## The Yamaguchi separable potential

### Conventions and statement of the result

A spinless, nonrelativistic particle of mass $m$ moves in three dimensions under the Hamiltonian $H=-\hbar^2\nabla^2/2m+V$. For a two-body problem, $m$ is the reduced mass and $\mathbf r$ the relative coordinate. Plane waves are normalised as $\langle\mathbf r|\mathbf k\rangle=(2\pi)^{-3/2}e^{i\mathbf k\cdot\mathbf r}$, so that $\langle\mathbf k|\mathbf k'\rangle=\delta^3(\mathbf k-\mathbf k')$ and momentum integrals carry the measure $d^3k$. The Yamaguchi potential is the nonlocal operator with the kernel

$$
V(\mathbf k,\mathbf k')=-\frac{\hbar^2\lambda}{2m}\,g(k)\,g(k'),\qquad g(k)=\frac{1}{k^2+\beta^2}, \tag{1}
$$

where $\beta>0$ is an inverse length and $\lambda>0$ an inverse volume. We abbreviate $\Lambda=\pi^2\lambda$.

The operator has rank one, $V=-(\hbar^2\lambda/2m)|g\rangle\langle g|$, and acts on a state through the single number $\langle g|\psi\rangle$. Since $g$ is spherically symmetric, this number vanishes for angular momentum $\ell\ge1$. Those partial waves are free, and the problem lies in the s wave.

A bound-state energy is written $E=-\hbar^2\kappa^2/2m$ with $\kappa>0$, and a scattering energy $E=\hbar^2k^2/2m$ with $k>0$. The phase shift $\delta$ is defined by the large-$r$ form $\sin(kr+\delta)/r$ of the s wave. The scattering length $a$ and the effective range $r_e$ are defined by

$$
k\cot\delta=-\frac1a+\frac12 r_ek^2+O(k^4). \tag{2}
$$

We shall prove that there is one bound state for $\Lambda>\beta^3$ and none otherwise. Its decay constant obeys

$$
\pi^2\lambda=\beta(\beta+\kappa)^2, \tag{3}
$$

and its normalised wave function is

$$
\psi(r)=\sqrt{\frac{\beta\kappa(\beta+\kappa)}{2\pi}}\;\frac{e^{-\kappa r}-e^{-\beta r}}{(\beta-\kappa)\,r}, \tag{4}
$$

with the limit understood at $\kappa=\beta$. For every $\Lambda>0$ the phase shift is given by

$$
k\cot\delta=\frac{(k^2+\beta^2)^2}{2\Lambda}+\frac{k^2-\beta^2}{2\beta}. \tag{5}
$$

The low-energy parameters are

$$
a=\frac{2(\beta+\kappa)^2}{\beta\kappa(2\beta+\kappa)},\qquad r_e=\frac1\beta\left(1+\frac{2\beta^3}{\pi^2\lambda}\right), \tag{6}
$$

where this form of $a$ presupposes the bound state.

### First derivation: the integral equation in momentum space

With $\varepsilon=2mE/\hbar^2$, the Schrödinger equation for the momentum wave function $\phi(\mathbf p)$ reads

$$
(p^2-\varepsilon)\,\phi(\mathbf p)=\lambda\,C\,g(p),\qquad C=\int d^3p\;g(p)\,\phi(\mathbf p). \tag{7}
$$

The method is to solve for $\phi$ in terms of $C$ and to insert the result into the definition of $C$, which leaves one algebraic equation.

**Two integrals.** Let $\operatorname{Re}q>0$. Closing the contour in the upper half plane, around the poles $p=i\beta$ and $p=iq$, gives

$$
\int_{-\infty}^{\infty}\frac{p^2\,dp}{(p^2+\beta^2)(p^2+q^2)}=\frac{\pi\beta}{\beta^2-q^2}-\frac{\pi q}{\beta^2-q^2}=\frac{\pi}{\beta+q},
$$

which extends to $q=\beta$ by continuity. The operation $-(2\beta)^{-1}\partial/\partial\beta$ squares the factor $1/(p^2+\beta^2)$. For an even integrand, $\int d^3p=2\pi\int_{-\infty}^\infty p^2\,dp$, and therefore

$$
J(q)\equiv\int d^3p\,\frac{g(p)^2}{p^2+q^2}=\frac{\pi^2}{\beta(\beta+q)^2}. \tag{8}
$$

The same two poles give the transform that returns us to position space. After the angular integration,

$$
\begin{aligned}
\int\frac{d^3p}{(2\pi)^{3/2}}\frac{e^{i\mathbf p\cdot\mathbf r}g(p)}{p^2+q^2}
&=\frac{1}{ir\sqrt{2\pi}}\int_{-\infty}^{\infty}\frac{p\,e^{ipr}\,dp}{(p^2+\beta^2)(p^2+q^2)}\\
&=\sqrt{\frac\pi2}\;\frac{e^{-qr}-e^{-\beta r}}{(\beta^2-q^2)\,r}.
\end{aligned} \tag{9}
$$

**The bound state.** For $\varepsilon=-\kappa^2$, equation (7) gives $\phi=\lambda Cg(p)/(p^2+\kappa^2)$. A nonzero solution needs $C\ne0$, so insertion into the definition of $C$ yields

$$
1=\lambda J(\kappa)=\frac{\Lambda}{\beta(\beta+\kappa)^2}. \tag{10}
$$

This is (3). The right side falls monotonically from $\Lambda/\beta^3$ to zero as $\kappa$ runs from zero to infinity. Hence there is one root, $\kappa=\sqrt{\Lambda/\beta}-\beta$, if $\Lambda>\beta^3$, and no positive root otherwise. For $\varepsilon\ge0$ the function $g(p)/(p^2-\varepsilon)$ is not square integrable, because $g$ has no zero to cancel that of the denominator. There is thus no bound state at or above threshold.

The norm follows from a derivative of (8):

$$
\int d^3p\,\frac{g(p)^2}{(p^2+\kappa^2)^2}=-\frac{J'(\kappa)}{2\kappa}=\frac{\pi^2}{\beta\kappa(\beta+\kappa)^3}.
$$

The normalised state is therefore

$$
\phi(p)=\frac{\sqrt{\beta\kappa(\beta+\kappa)^3}}{\pi\,(p^2+\beta^2)(p^2+\kappa^2)}. \tag{11}
$$

Transforming it with (9) at $q=\kappa$, and cancelling a factor $\beta+\kappa$ against $\beta^2-\kappa^2$, gives (4).

**Scattering.** For $\varepsilon=k^2$, the solution of (7) with an incident plane wave and an outgoing scattered wave obeys the Lippmann–Schwinger equation

$$
\phi(\mathbf p)=\delta^3(\mathbf p-\mathbf k)+\frac{\lambda\,C\,g(p)}{p^2-k^2-i0}. \tag{12}
$$

The denominator is $p^2+q^2$ with $q=-ik+0^+$, a point approached from the half plane in which (8) and (9) hold. Multiplying by $g(p)$ and integrating gives $C=g(k)+\lambda CJ(-ik)$, that is,

$$
C=\frac{g(k)}{1-\lambda J(-ik)}.
$$

The denominator does not vanish for $k>0$, since $J(-ik)$ has a nonzero imaginary part. By (9), the wave function in position space is

$$
\psi_{\mathbf k}(\mathbf r)=(2\pi)^{-3/2}\left[e^{i\mathbf k\cdot\mathbf r}+f(k)\,\frac{e^{ikr}-e^{-\beta r}}{r}\right],\qquad
f(k)=\frac{2\Lambda\,g(k)^2}{1-\lambda J(-ik)}, \tag{13}
$$

where we used $(2\pi)^{3/2}\sqrt{\pi/2}=2\pi^2$. The coefficient $f$ of the outgoing wave is the scattering amplitude. It is isotropic, so it is related to the s-wave phase shift by $f=e^{i\delta}\sin\delta/k=1/(k\cot\delta-ik)$. With (8) and $k^2+\beta^2=(\beta+ik)(\beta-ik)$,

$$
\frac1f=\frac{(k^2+\beta^2)^2}{2\Lambda}-\frac{(\beta+ik)^2}{2\beta}
=\frac{(k^2+\beta^2)^2}{2\Lambda}+\frac{k^2-\beta^2}{2\beta}-ik. \tag{14}
$$

The imaginary part is $-k$, so $\delta$ is real, and the real part is (5). Ordered in powers of $k$, it is a polynomial of three terms:

$$
k\cot\delta=-\frac\beta2\left(1-\frac{\beta^3}{\Lambda}\right)+\frac{1}{2\beta}\left(1+\frac{2\beta^3}{\Lambda}\right)k^2+\frac{k^4}{2\Lambda}. \tag{15}
$$

Comparison with (2) gives $r_e$ as stated in (6). It also shows that $1/a$ passes from negative to positive values at $\Lambda=\beta^3$, where the bound state appears. Beyond that point (10) turns the constant term into

$$
\frac1a=\frac\beta2\left[1-\frac{\beta^2}{(\beta+\kappa)^2}\right]=\frac{\beta\kappa(2\beta+\kappa)}{2(\beta+\kappa)^2},
$$

which completes (6).

With the same substitution, (14) factorises:

$$
f(k)=-\frac{2\beta(\beta+\kappa)^2}{(\beta+ik)^2\,(\kappa+ik)\,(2\beta+\kappa-ik)}. \tag{16}
$$

For $\kappa\ne\beta$ the continued amplitude has two poles in the upper half plane. The simple pole $k=i\kappa$ is the root of (10) and represents the bound state. The double pole $k=i\beta$ comes from the factor $g(k)^2$ in (13); it does not solve (10) and represents no state.

### Second derivation: a differential equation in position space

This route starts again from (1) and works with real radial functions.

**The radial equation.** The form factor in position space is $\langle\mathbf r|g\rangle=\sqrt{\pi/2}\,e^{-\beta r}/r$, as the elementary transform

$$
\int\frac{d^3r}{(2\pi)^{3/2}}\,e^{-i\mathbf k\cdot\mathbf r}\sqrt{\frac\pi2}\,\frac{e^{-\beta r}}{r}=\frac1k\int_0^\infty e^{-\beta r}\sin kr\,dr=\frac{1}{k^2+\beta^2}
$$

shows. The kernel is then

$$
V(\mathbf r,\mathbf r')=-\frac{\hbar^2\lambda}{2m}\,\frac\pi2\,\frac{e^{-\beta r}}{r}\,\frac{e^{-\beta r'}}{r'}. \tag{17}
$$

Put $\psi=u(r)/(\sqrt{4\pi}\,r)$ with $u(0)=0$. The angular integration over $\mathbf r'$ supplies a factor $4\pi$, and $4\pi\lambda\cdot\pi/2=2\Lambda$. With $\varepsilon=2mE/\hbar^2$ the Schrödinger equation becomes

$$
u''+\varepsilon u=-2\Lambda\,S[u]\,e^{-\beta r},\qquad S[u]=\int_0^\infty e^{-\beta r}u(r)\,dr. \tag{18}
$$

The operator $d/dr+\beta$ annihilates the right side. Every solution thus satisfies a local equation of third order with constant coefficients,

$$
\left(\frac{d}{dr}+\beta\right)\left(\frac{d^2}{dr^2}+\varepsilon\right)u=0, \tag{19}
$$

together with the conditions

$$
u(0)=0,\qquad u''(0)=-2\Lambda\,S[u], \tag{20}
$$

the second of which is (18) at the origin. Conversely, (19) implies that $u''+\varepsilon u$ is a multiple of $e^{-\beta r}$, and (20) fixes that multiple to the value in (18). Equations (19) and (20) are therefore equivalent to (18) with $u(0)=0$.

**Negative energy.** For $\varepsilon=-\kappa^2$ and $\kappa\ne\beta$, the solutions of (19) are spanned by $e^{-\beta r}$, $e^{-\kappa r}$ and $e^{\kappa r}$. Normalisability removes the last, and $u(0)=0$ leaves

$$
u=N\left(e^{-\kappa r}-e^{-\beta r}\right).
$$

For this function

$$
u''(0)=-N(\beta^2-\kappa^2),\qquad S[u]=N\left(\frac{1}{\beta+\kappa}-\frac1{2\beta}\right)=\frac{N(\beta-\kappa)}{2\beta(\beta+\kappa)}.
$$

The second condition in (20), divided by $-N(\beta-\kappa)$, reads $\beta+\kappa=\Lambda/[\beta(\beta+\kappa)]$. This is (3), which has one positive root $\kappa$ for $\Lambda>\beta^3$ and none otherwise.

For $\kappa=\beta$ the characteristic root $-\beta$ is double, and the admissible solution is $u\propto re^{-\beta r}$. With unit coefficient it has $u''(0)=-2\beta$ and $S[u]=1/4\beta^2$. Condition (20) gives $\Lambda=4\beta^3$, which is again (3).

The normalisation condition is

$$
1=\int_0^\infty u^2\,dr=N^2\left(\frac1{2\kappa}-\frac{2}{\beta+\kappa}+\frac1{2\beta}\right)=\frac{N^2(\beta-\kappa)^2}{2\beta\kappa(\beta+\kappa)}. \tag{21}
$$

Taking $N=\sqrt{2\beta\kappa(\beta+\kappa)}/(\beta-\kappa)$ and dividing $u$ by $\sqrt{4\pi}\,r$ gives (4).

**Positive energy.** For $\varepsilon=k^2$, the solutions of (19) that vanish at the origin are $u=A\sin kr+B(\cos kr-e^{-\beta r})$. If $B$ were zero, then $u''(0)=0$ and $S[u]=Ak/(k^2+\beta^2)$, so (20) would force $A=0$. We may therefore set $B=1$. The solution oscillates without decay and is not normalisable. Its large-$r$ form identifies $A$ with $\cot\delta$:

$$
u_k=w_k-e^{-\beta r},\qquad w_k=\cos kr+\cot\delta\,\sin kr=\frac{\sin(kr+\delta)}{\sin\delta}.
$$

Here $u_k''(0)=-(k^2+\beta^2)$, and (20) becomes

$$
k^2+\beta^2=2\Lambda\left[\frac{\beta+k\cot\delta}{k^2+\beta^2}-\frac1{2\beta}\right].
$$

This equation is linear in $k\cot\delta$, and its solution is (5).

**Zero energy.** As $k\to0$, $k\cot\delta$ tends to $-1/a$ by definition, and the two functions tend to

$$
w_0=1-\frac ra,\qquad u_0=w_0-e^{-\beta r}.
$$

The function $u_0$ solves (19) at $\varepsilon=0$ and is not normalisable. It has $u_0''(0)=-\beta^2$ and $S[u_0]=1/2\beta-1/a\beta^2$, so (20) gives

$$
\frac1a=\frac\beta2-\frac{\beta^4}{2\Lambda}. \tag{22}
$$

Inserting $\Lambda=\beta(\beta+\kappa)^2$ and using $(\beta+\kappa)^2-\beta^2=\kappa(2\beta+\kappa)$ yields the scattering length in (6).

**The effective range as an integral.** Equation (18) at the energies $k^2$ and zero, and the free equation obeyed by $w_k$ and $w_0$, give

$$
\begin{aligned}
(u_ku_0'-u_0u_k')'&=k^2u_ku_0-2\Lambda e^{-\beta r}\left(u_kS[u_0]-u_0S[u_k]\right),\\
(w_kw_0'-w_0w_k')'&=k^2w_kw_0.
\end{aligned}
$$

Subtract the first line from the second and integrate from zero to infinity. The term in $\Lambda$ integrates to a multiple of $S[u_k]S[u_0]-S[u_0]S[u_k]=0$. The difference of the two Wronskians vanishes at infinity, because $u$ and $w$ differ by a decaying exponential while $w$ grows at most linearly. At the origin the Wronskian of the $u$'s is zero, and that of the $w$'s is $-1/a-k\cot\delta$. Hence

$$
k\cot\delta+\frac1a=k^2\int_0^\infty\left(w_kw_0-u_ku_0\right)dr. \tag{23}
$$

The integrand equals $(w_k+w_0)e^{-\beta r}-e^{-2\beta r}$. Since $|w_k|\le1+|k\cot\delta|\,r$, dominated convergence allows the limit $k\to0$ under the integral, and

$$
r_e=2\int_0^\infty\left[2\left(1-\frac ra\right)e^{-\beta r}-e^{-2\beta r}\right]dr=\frac3\beta-\frac{4}{a\beta^2}. \tag{24}
$$

With (22) this is $r_e=1/\beta+2\beta^2/\Lambda$, the second formula of (6).

### What each route assumes

**Common premises.** Both routes treat one elastic channel with nonrelativistic kinetic energy and the kernel (1), in which $\lambda$ and $\beta$ are positive and independent of energy. Neither truncates an expansion in $\lambda$ or $k$, so (5) holds for this Hamiltonian at every positive coupling and wave number. The factor $\pi^2$ in (3) depends on the plane-wave normalisation. If the same kernel were used with the measure $d^3k/(2\pi)^3$, then $\lambda$ would be replaced by $\lambda/(2\pi)^3$ throughout, and (3) would read $\lambda=8\pi\beta(\beta+\kappa)^2$.

**The momentum route** rests on the rank of $V$, which reduces the integral equation to an equation for the number $C$. The particular form of $g$ is not needed for this reduction. For any real, nonzero, square-integrable $g$, the integral defining $J(\kappa)$ is finite and strictly decreasing for $\kappa>0$, so $\lambda J(\kappa)=1$ admits at most one state of negative energy. The rational form of $g$ is used to evaluate (8) and (9) by residues and to take their boundary values at $q=-ik$. For scattering, the route assumes the outgoing-wave prescription in (12) and the partial-wave relation between $f$ and $\delta$. It imposes no separate condition at $r=0$; the wave function (4) comes out finite there.

**The position route** rests on the exponential form of $r\langle\mathbf r|g\rangle$, which a first-order differential operator annihilates. It needs no complex energies and no scattering amplitude, since $\delta$ is read from a real standing wave. It does need boundary conditions. At infinity, $u$ must be square integrable for a bound state and may grow at most linearly otherwise, so that $S[u]$ converges. At the origin it assumes $u(0)=0$. This condition follows from the domain of $H$: the norm $\langle g|g\rangle=\pi^2/\beta$ is finite, so $V$ is bounded and $H$ has the domain of the kinetic energy, whose functions are bounded in three dimensions. Finally, (23) uses the symmetry of the kernel (17), through which the interaction cancels between the two energies.

### A model of the hydrogen anion

Represent H⁻ by one electron, $m=m_e$, and an infinitely heavy, structureless neutral core, with (1) as the interaction in the spin-singlet channel. We assume a binding energy $E_B$ of 0.75 eV and a singlet effective range of 2.65 $a_0$, where $a_0$ is the Bohr radius. All numbers below belong to this model and rest on these two assumed parameters.

The binding energy fixes $\kappa=\sqrt{2m_eE_B}/\hbar$. With $x=\kappa/\beta$, equation (3) reads $\Lambda/\beta^3=(1+x)^2$, and the effective range in (6) gives

$$
\kappa r_e=x\left[1+\frac{2}{(1+x)^2}\right]. \tag{25}
$$

The right side runs from zero to infinity, and its derivative $(x+3)(x^2+1)/(1+x)^3$ is positive. Each pair of positive values $E_B$ and $r_e$ therefore determines one $\beta$, and then one $\lambda$ through (3). The mean radius of the bound state follows from (21) and $\int_0^\infty re^{-cr}dr=1/c^2$:

$$
\langle r\rangle=N^2\left[\frac1{4\kappa^2}-\frac{2}{(\beta+\kappa)^2}+\frac1{4\beta^2}\right]=\frac{\beta^2+4\beta\kappa+\kappa^2}{2\beta\kappa(\beta+\kappa)}.
$$

Solving (25) gives the following values.

| Quantity | Model value |
|---|---|
| $\kappa a_0$ | 0.235 |
| $x=\kappa/\beta$ | 0.280 |
| $\beta a_0$ | 0.838 |
| $\lambda a_0^3$ | 0.0977 |
| Coupling relative to threshold, $\Lambda/\beta^3$ | 1.64 |
| $a/a_0$ | 6.12 |
| $\langle r\rangle/a_0$ | 3.66 |

Since $\kappa<\beta$, the tail of the radial function is $Ne^{-\kappa r}$. In the zero-range limit, $\beta\to\infty$ at fixed $\kappa$, equations (6) and (21) give $a\to1/\kappa$, $r_e\to0$ and $N^2\to2\kappa$. The finite range thus multiplies the probability density in the tail by $N^2/2\kappa=(1+x)/(1-x)^2$, which is 2.47 in the model.

The effect of the range on the scattering length can be separated term by term. At the pole $k=i\kappa$ of (16) we have $k\cot\delta=ik=-\kappa$, and (15) becomes

$$
\frac1a=\kappa-\frac12r_e\kappa^2+\frac{\kappa^4}{2\Lambda}. \tag{26}
$$

The first term alone gives a scattering length of 4.26 $a_0$. The first two give 6.18 $a_0$, which exceeds the full value of 6.12 $a_0$ by 0.97 per cent.

Because (5) is finite for every $k>0$, $\sin\delta$ has no zero there, and $\delta$ can be taken continuous in the interval $(0,\pi)$. With $a>0$ it tends to $\pi$ as $k\to0$, and it tends to zero as $k\to\infty$. The cross section of the singlet channel, without a spin weight, is $\sigma=4\pi|f|^2=4\pi/(k^2+k^2\cot^2\delta)$, with the threshold value $4\pi a^2$.

| $ka_0$ | $E$ (eV) | $\delta$ (rad) | $\sigma/a_0^2$ |
|---|---|---|---|
| 0 | 0 | $\pi$ | 471 |
| 0.1 | 0.136 | 2.55 | 387 |
| 0.2 | 0.544 | 2.07 | 242 |
| 0.3 | 1.22 | 1.70 | 137 |
| 0.4 | 2.18 | 1.42 | 76.7 |

Between the last two rows the phase shift falls through $\pi/2$, where $k\cot\delta$ vanishes and the model cross section reaches the s-wave unitarity bound $4\pi/k^2$.

Compared with the full phase shift (5), plotted against $ka_0$ for $\kappa a_0=$ 0.235 and $\beta a_0=$ 0.838, the zero-range limit $k\cot\delta=-\kappa$ falls too slowly and never passes below $\pi/2$. The effective-range approximation, the first two terms of (2) with the model's $a$ and $r_e$, follows the full curve closely through its crossing of $\pi/2$ at $ka_0=$ 0.34. At larger $k$ it lies visibly above the full curve, because it omits the positive term $k^4/2\Lambda$ of (15).

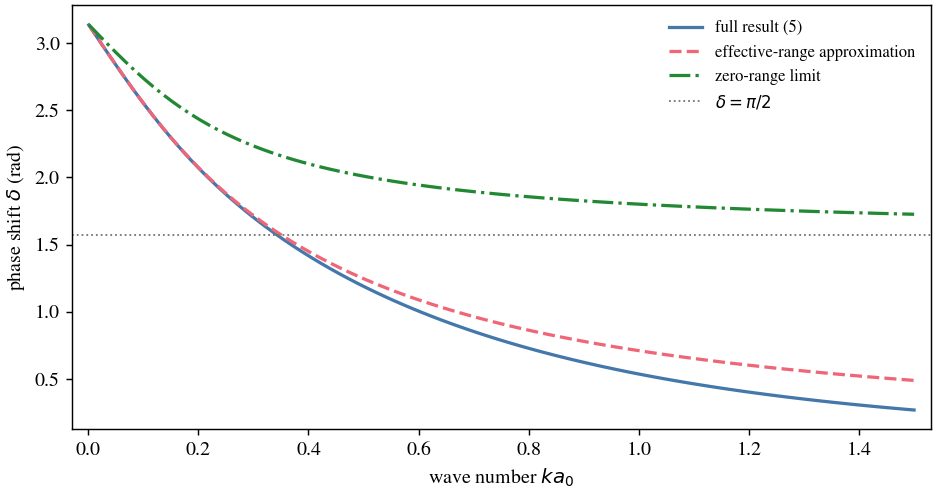

